## How a contact spike responds to changed conditions

An overload holds an aluminium contact on silicon at 550 °C for a time $t$. Model the line as an initially silicon-free solid of uniform temperature and section $A_l$, running from the contact at $x=0$ to infinity. Silicon moves along it by diffusion alone, with constant diffusivity $D$, and its concentration at $x=0$ stays at the solubility $c_s$. The solution of $\partial_t c=D\,\partial_x^2c$ is

$$c=c_s\,\mathrm{erfc}\frac{x}{2\ell},\qquad \ell=\sqrt{Dt}.$$

Since $\int_0^\infty\mathrm{erfc}\,u\,du=1/\sqrt\pi$, the line takes up $N=2c_sA_l\ell/\sqrt\pi$ atoms. Equate these to the $n_{\rm Si}A_sd$ atoms missing from a flat-bottomed pit, the spike, of fixed area $A_s$ and depth $d$. With $c_s$ and the silicon density $n_{\rm Si}$ both in atoms per volume,

$$d=\frac{2c_sA_l}{n_{\rm Si}A_s}\sqrt{\frac{Dt}{\pi}}.\tag{1}$$

Assume the model values $D$ = 1 µm²/s and $c_s$ = 6 × 10²⁰ cm⁻³ at this temperature, $n_{\rm Si}$ = 5 × 10²² cm⁻³, $A_l$ = 1 µm² and $A_s$ = 0.5 µm². Assume also $D\propto e^{-E_D/k_BT}$ and $c_s\propto e^{-H_s/k_BT}$, with $E_D$ = 0.8 eV, $H_s$ = 0.5 eV and $T$ the absolute temperature. For $t$ = 100 s the model gives $\ell$ = 10 µm and a reference depth $d_0$ = 271 nm.

**Question.** How does the depth respond to each of these changes, made separately?

- (a) The overload lasts four times as long.
- (b) The line section is doubled at unchanged temperature.
- (c) The temperature is lowered by $\Delta T$ = 50 K.
- (d) The line starts with uniformly dissolved silicon, $c_0=c_s/2$.
- (e) The line has an impermeable end at $L=\ell$.

**Reasoning.**

(a) The spike deepens, but less than in proportion to time, because the gradient at the contact flattens. The filled length $\ell$ doubles, and so does $d$.

(b) The same profile fills twice the volume, so $d$ doubles.

(c) Solubility and diffusivity both fall. As $d\propto c_s\sqrt D$, the depth has the activation energy $E=H_s+E_D/2$ = 0.900 eV. The slope $\partial\ln d/\partial T=E/k_BT^2$ is 1.54 % per kelvin, so the cooling should roughly halve $d$.

(d) The excess $c-c_0$ obeys the original problem with boundary value $c_s-c_0$. Only this excess comes from the substrate, so $d$ halves.

(e) Even a saturated line holds just $c_sA_lL$ atoms. The spike is therefore shallower, with $d/d_0<\sqrt\pi/2$ = 0.886.

**Calculation.** Cases (a), (b) and (d) follow from (1), with $c_s-c_0$ replacing $c_s$ in (d). For (c),

$$\frac{d}{d_0}=\exp\left[-\frac{E}{k_B}\left(\frac1{T-\Delta T}-\frac1T\right)\right].$$

For (e), expand $c_s-c$ in the modes $\sin q_jx$ with $q_j=(2j+1)\pi/2L$, which vanish at the contact and carry no flux at $L$. The initial value $c_s$ has coefficients $2c_s/q_jL$, and each decays as $e^{-q_j^2Dt}$. Integration over the line gives

$$d=\frac{c_sA_lL}{n_{\rm Si}A_s}\left[1-\sum_{j=0}^\infty\frac{2\,e^{-q_j^2Dt}}{(q_jL)^2}\right].$$

At $L=\ell$ the bracket, which is the filled fraction of the line's capacity, equals 0.931.

| Change | $d$ (nm) | $d/d_0$ |
|---|---|---|
| (a) fourfold duration | 542 | 2 |
| (b) doubled section | 542 | 2 |
| (c) cooler by 50 K | 119 | 0.440 |
| (d) preloaded line | 135 | 0.500 |
| (e) short line | 224 | 0.825 |

The ratios for (c) and (d) do not multiply when the changes are combined. Cooling lowers the solubility to 0.634 of its reference value, so the same $c_0$ fills more than half of it. Then $d\propto(c_s-c_0)\sqrt D$ gives $d/d_0$ = 0.0930, below the product 0.220 of the separate ratios.

Only the short line breaks the law $d\propto\sqrt t$: its depth follows the reference at first, then levels off at 240 nm as the line saturates, whereas changes (b), (c) and (d) merely shift the reference curve by constant factors. The plot shows depth against duration on logarithmic axes, with each change made separately and the short line's length fixed at $L$ = 10 µm. The vertical lines mark the reference duration of 100 s and the fourfold duration of case (a).

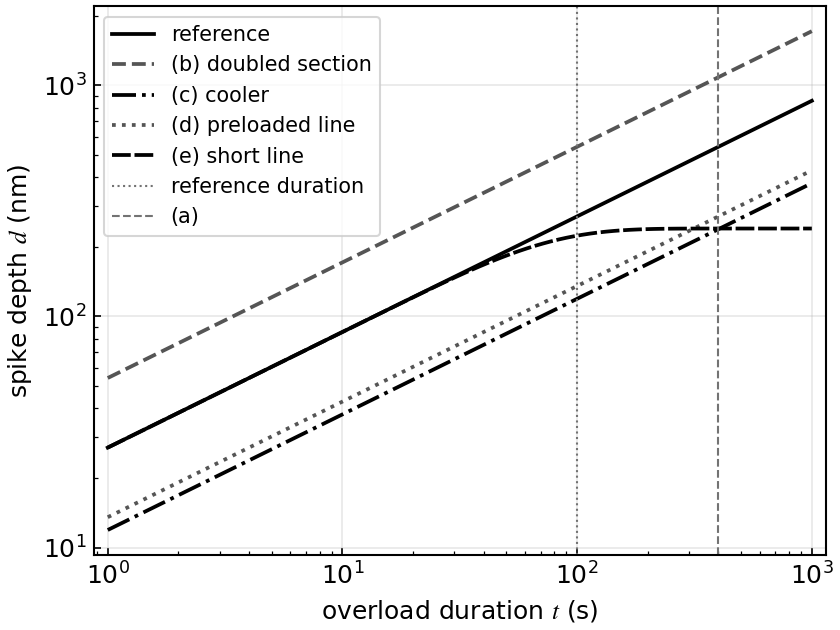

